# How does the carrier Rabi frequency of a thermal Yb⁺ ion respond to temperature, trap and beam?

## Question

A Yb⁺ ion of mass $m$ moves along a single axis $x$ in a harmonic trap of angular frequency $\omega$, in thermal equilibrium at temperature $T$. A travelling laser wave with wave-vector component $q$ along $x$ drives the carrier, the transition that leaves the motional quantum number $n$ unchanged. Does the thermally averaged Rabi frequency go up or down, and by how much, if I

1. double $T$;
2. cool to $T=0$;
3. double $\omega$ at the same $T$;
4. double $\omega$ slowly, with the ion isolated;
5. tilt the beam so that $q$ is halved;
6. take a heavier isotope at the same $T$ and spring constant $m\omega^2$;
7. take a heavier isotope at the same $T$, in a trap with $\omega\propto1/m$?

## Answer

The mean Rabi frequency falls when $q^2\langle x^2\rangle$ grows and rises when it shrinks, as follows from Bloch's theorem for the thermal oscillator.

### Premises

Take a two-level ion driven on resonance, with no decay or heating during the pulse. In the rotating-wave approximation the coupling is $\tfrac12\hbar\Omega_0(\sigma_+e^{iqx}+\text{h.c.})$, where $\sigma_+$ excites the ion. The bare Rabi frequency $\Omega_0$ is held fixed in all seven changes. Take $\Omega_0\ll\omega$ and keep the terms that conserve $n$. Level $n$ then has the signed Rabi frequency $\Omega_n=\Omega_0\langle n|e^{iqx}|n\rangle$, whose thermal mean is $\bar\Omega=\Omega_0\langle e^{iqx}\rangle$.

### The thermal average

Write $x=x_0(a+a^\dagger)$ with ladder operators $a,a^\dagger$, and define

$$x_0=\sqrt{\frac{\hbar}{2m\omega}},\qquad \eta=qx_0,\qquad \theta=\frac{\hbar\omega}{2k_BT},\qquad z=e^{-2\theta}.$$

The partition function and populations are

$$Z=\sum_{n=0}^\infty e^{-(2n+1)\theta}=\frac1{2\sinh\theta},\qquad p_n=(1-z)z^n.$$

Expanding $e^{iqx}=e^{-\eta^2/2}e^{i\eta a^\dagger}e^{i\eta a}$ gives a Laguerre polynomial:

$$\frac{\Omega_n}{\Omega_0}=e^{-\eta^2/2}\sum_{j=0}^n\binom nj\frac{(-\eta^2)^j}{j!}=e^{-\eta^2/2}L_n(\eta^2).$$

The generating function $\sum_n z^nL_n(u)=e^{-uz/(1-z)}/(1-z)$, together with $(1+z)/(1-z)=\coth\theta$, yields

$$\langle e^{iqx}\rangle=\exp\left(-\tfrac12q^2x_0^2\coth\theta\right).$$

This holds for every $q$, so it is the Fourier transform of the position density. That density is therefore a centred Gaussian, and we have Bloch's theorem:

$$\langle e^{iqx}\rangle=e^{-q^2\langle x^2\rangle/2},\qquad \langle x^2\rangle=\frac{\hbar}{2m\omega}\coth\theta.$$

For the carrier,

$$\boxed{\bar\Omega=\Omega_0e^{-W},\qquad W=\frac{\hbar q^2}{4m\omega}\coth\theta.}$$

### Signs by reasoning

The ion samples the laser phase $qx$ with variance $2W$. A wider spread of phases cancels more of the average. Logarithmic differentiation gives

$$d\ln W=2\,d\ln q-d\ln m-(1+g)\,d\ln\omega+g\,d\ln T,\qquad g=\frac{2\theta}{\sinh2\theta}.$$

Since $0<g<1$ at every positive temperature, each slope below keeps its sign throughout a finite change.

- **Temperature (1, 2).** Heating widens the Gaussian, so $\bar\Omega$ falls. Cooling raises it, up to the ceiling $\Omega_0e^{-\eta^2/2}$ set by the zero-point width.
- **Stiffer trap at fixed temperature (3).** The ground state narrows and the excited levels lose population. The slope of $\ln W$ against $\ln\omega$ is $-(1+g)$, so $\bar\Omega$ rises.
- **Slow compression (4).** By the adiabatic theorem the $p_n$ stay fixed, so $\theta$ is constant and $T$ grows with $\omega$. The slope is $-1$, and $\bar\Omega$ rises less than in case 3.
- **Tilted beam (5).** The same positions span a smaller range of phase, so $\bar\Omega$ rises.
- **Heavier ion, same spring (6).** With $\omega\propto m^{-1/2}$, the slope against $\ln m$ is $-(1-g)/2$, so $\bar\Omega$ rises. This is a quantum effect: for $\hbar\to0$ the variance becomes $k_BT/(m\omega^2)$, which the spring constant and temperature fix.
- **Heavier ion, $\omega\propto1/m$ (7).** Now $x_0$ is unchanged while the levels move closer and fill to higher $n$. The slope is $+g$, so $\bar\Omega$ falls.

### Sizes by calculation

Take $m$ = 171 amu and a heavier isotope of $m'$ = 174 amu, with $r=m'/m$. For the model, assume $\omega/2\pi$ = 0.5 MHz and a beam along $x$ with an assumed wavelength $2\pi/q$ = 400 nm. Then $x_0$ = 7.69 nm and $\eta$ = 0.121. Compare two starting temperatures:

| | Warm | Cold |
|---|---|---|
| $T$ (mK) | 0.5 | 0.01 |
| $\theta$ | 0.0240 | 1.20 |
| $\sqrt{\langle x^2\rangle}$ (nm) | 49.6 | 8.42 |
| $W$ | 0.304 | 0.00875 |
| $\bar\Omega/\Omega_0$ | 0.738 | 0.991 |

A change that multiplies $W$ by $\rho$ shifts the mean by

$$\frac{\Delta\bar\Omega}{\bar\Omega}=e^{(1-\rho)W}-1.$$

Here and in the table, $W$ and $\theta$ are the starting values.

| Change | $\rho$ | Warm shift (%) | Cold shift (%) |
|---|---|---|---|
| 1. Double $T$ | $1+1/\cosh\theta$ | −26.2 | −0.482 |
| 2. Cool to zero | $\tanh\theta$ | +34.5 | +0.146 |
| 3. Double $\omega$, same $T$ | $(1+\tanh^2\theta)/4$ | +25.6 | +0.505 |
| 4. Double $\omega$ slowly | $1/2$ | +16.4 | +0.438 |
| 5. Halve $q$ | $1/4$ | +25.6 | +0.658 |
| 6. Isotope, same spring | $\tanh\theta\,\coth(\theta/\sqrt r)/\sqrt r$ | +1.01 × 10⁻⁴ | +0.00424 |
| 7. Isotope, $\omega\propto1/m$ | $\tanh\theta\,\coth(\theta/r)$ | −0.532 | −0.00679 |

The signs agree with the reasoning. The warm ion responds more strongly in every case except the quantum effect of case 6, which is larger for the cold ion.

The exponent $W$ is plotted against $T$ for the starting values $m$ = 171 amu, $\omega/2\pi$ = 0.5 MHz and $2\pi/q$ = 400 nm, and with either $\omega$ doubled or $q$ halved. The starting curve follows its classical limit $q^2k_BT/(2m\omega^2)$ at high temperature and levels off at the zero-point value $\eta^2/2$ below about $\hbar\omega/2k_B$ = 0.012 mK. Both changes divide $W$ by 4 in the classical regime, which is why cases 3 and 5 give nearly the same warm shift, but as $T\to0$ doubling $\omega$ only halves it.

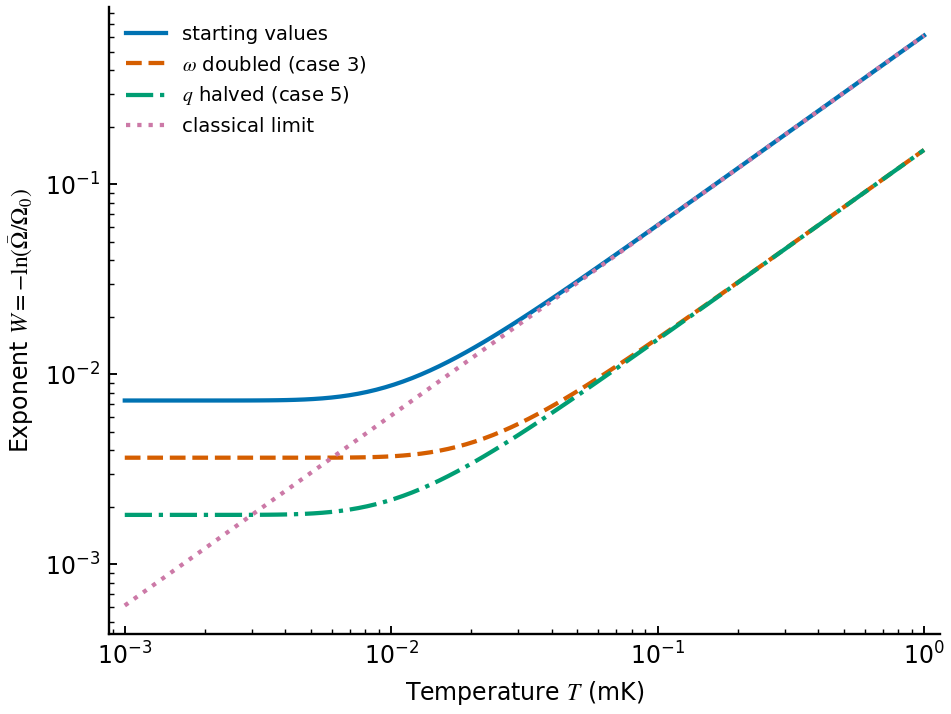

### Spread about the mean

Starting from the lower internal state, the excitation probability after a time $t$ is $\sum_np_n\sin^2(\Omega_nt/2)$, so $\bar\Omega$ is the centre of a distribution of frequencies. The Hille–Hardy formula for $\sum_nz^nL_n(u)^2$ gives

$$\sum_np_n\Omega_n^2=\bar\Omega^2\,I_0\!\left(\frac{\eta^2}{\sinh\theta}\right),$$

with $I_0$ the modified Bessel function. The standard deviation relative to $\bar\Omega$ is thus $\sqrt{I_0-1}$, which is 30.7 % for the warm ion and 0.483 % for the cold one. Cooling both raises the mean Rabi frequency and narrows the relative spread about it.